**Student:** We modelled a filter housing on a rinse loop as a well-mixed volume $V_1$, flushed by clean water at flow $Q$ and exchanging a flow $q$ with a dead volume $V_2$. With constant flows and no adsorption, the concentrations obey

$$V_1\dot c_1=-Qc_1+q(c_2-c_1),\qquad V_2\dot c_2=-q(c_2-c_1),$$

so solutions proportional to $e^{-st}$ require

$$s^2-s\left[\frac{Q+q}{V_1}+\frac{q}{V_2}\right]+\frac{Qq}{V_1V_2}=0.$$

For slow exchange, $sV_1\ll Q$, the tail rate is approximately $qQ/[V_2(Q+q)]$, saturating at $q/V_2$ for large $Q$. But why should stagnant liquid have a single concentration?

**Lecturer:** That is an assumption. It enters through $q(c_2-c_1)$, where the liquid leaving the dead volume is given the mean concentration. Drop it: take a pocket of cross-section $A$ and depth $L$, with $V_2=AL$, in which the solute has constant diffusivity $D$. With the mouth at $x=0$ and the closed end at $x=L$,

$$\partial_tc=D\,\partial_x^2c,\qquad \partial_xc\big|_L=0,\qquad DA\,\partial_xc\big|_0=q\,[c(0,t)-c_1].$$

In the balance for $V_1$, $c(0,t)$ replaces $c_2$.

**Student:** Then we lose the quadratic.

**Lecturer:** We recover it as a limit. Try $c=\cos[z(1-x/L)]\,e^{-st}$ and $c_1=Ce^{-st}$. The diffusion equation requires $z^2=sL^2/D$, and the solute outflow has amplitude $J=sV_2\sin z/z$. The mouth condition gives $\cos z-C=J/q$, and the flushed volume gives $C=J/(Q-sV_1)$. Add these and divide by $J$:

$$\frac{z\cot z}{sV_2}=\frac1q+\frac1{Q-sV_1}.\tag{1}$$

The tail rate is the smallest positive root. As $D\to\infty$, $z\cot z\to1$, and clearing denominators restores the quadratic.

**Student:** And at finite $D$?

**Lecturer:** For small $z$, expand $z\cot z=1-z^2/3-z^4/45-\dots$ The $z^2$ term contributes $-L/(3DA)$ to the left side of (1), independent of $s$. To first order, then, the quadratic holds with $q$ replaced by $q_{\rm eff}$:

$$\frac1{q_{\rm eff}}=\frac1q+\frac{L}{3DA}.$$

For slow exchange the tail time $\tau=1/s$ becomes

$$\tau\approx\frac{V_2}{q}+\frac{V_2}{Q}+\frac{L^2}{3D}.$$

The last term is the correction.

**Student:** I would just flush harder.

**Lecturer:** The correction contains no $Q$. As $Q\to\infty$, (1) reduces to $z\tan z=\beta$, with $\beta=qL^2/(DV_2)$. To first order in $\beta$, the saturated rate drops to $(q/V_2)(1-\beta/3)$.

**Student:** Does that matter in a shallow pocket?

**Lecturer:** Take a model housing with these assumed values: $V_1$ = 500 cm³, $Q$ = 30 cm³/s, $V_2$ = 2 cm³, $q$ = 0.001 cm³/s, $L$ = 1 mm and $D$ = 1.0 × 10⁻⁹ m²/s. Then $\beta$ = 0.50. The original quadratic gives $\tau$ = 2000 s. With $q_{\rm eff}$ it gives 2333 s, which is 16.7% longer.

**Student:** That $\beta$ is hardly tiny. Why trust first order?

**Lecturer:** Solve (1) numerically: $z^2$ = 0.427 and $\tau$ = 2343 s. First order falls short by 9.9 s, of which the next term, $sL^4/(45D^2)$, supplies 9.5 s.

How deep can the pocket be before first order fails? The plot shows $\tau$ against $L$ with $V_1$, $Q$, $V_2$, $q$ and $D$ held at our values, so a deeper pocket is also a narrower one. A uniform dead volume gives 2000 s at every depth, while the $q_{\rm eff}$ result follows the rising solution of (1) closely beyond our $L$ = 1 mm and falls visibly short only at depths of a few millimetres.

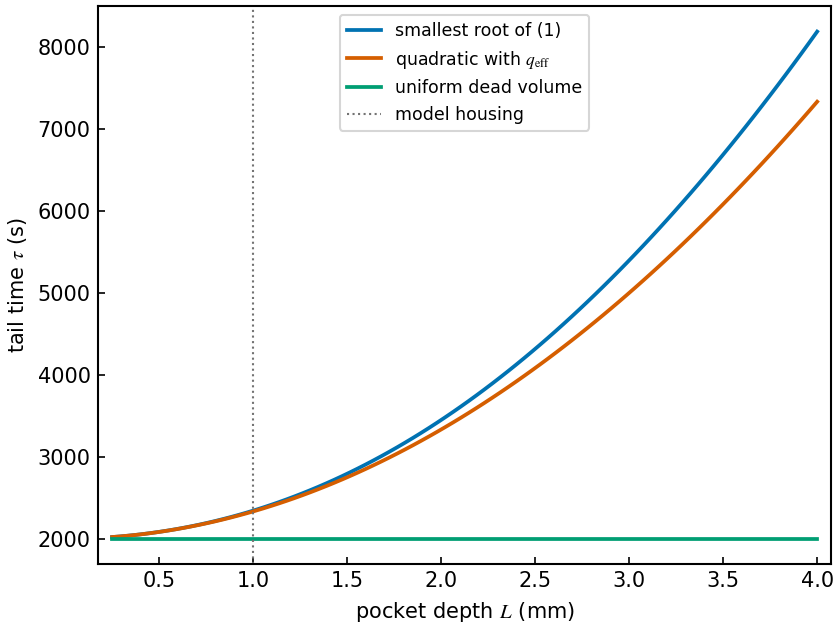

**Student:** Can I use $q_{\rm eff}$ for the fast root too?

**Lecturer:** That root has $z^2$ = 60, so the premise of small $z$ excludes it. For the tail, (1) shows that each tenfold drop in this model's concentration takes 5400 s, against 4610 s with a uniform dead volume.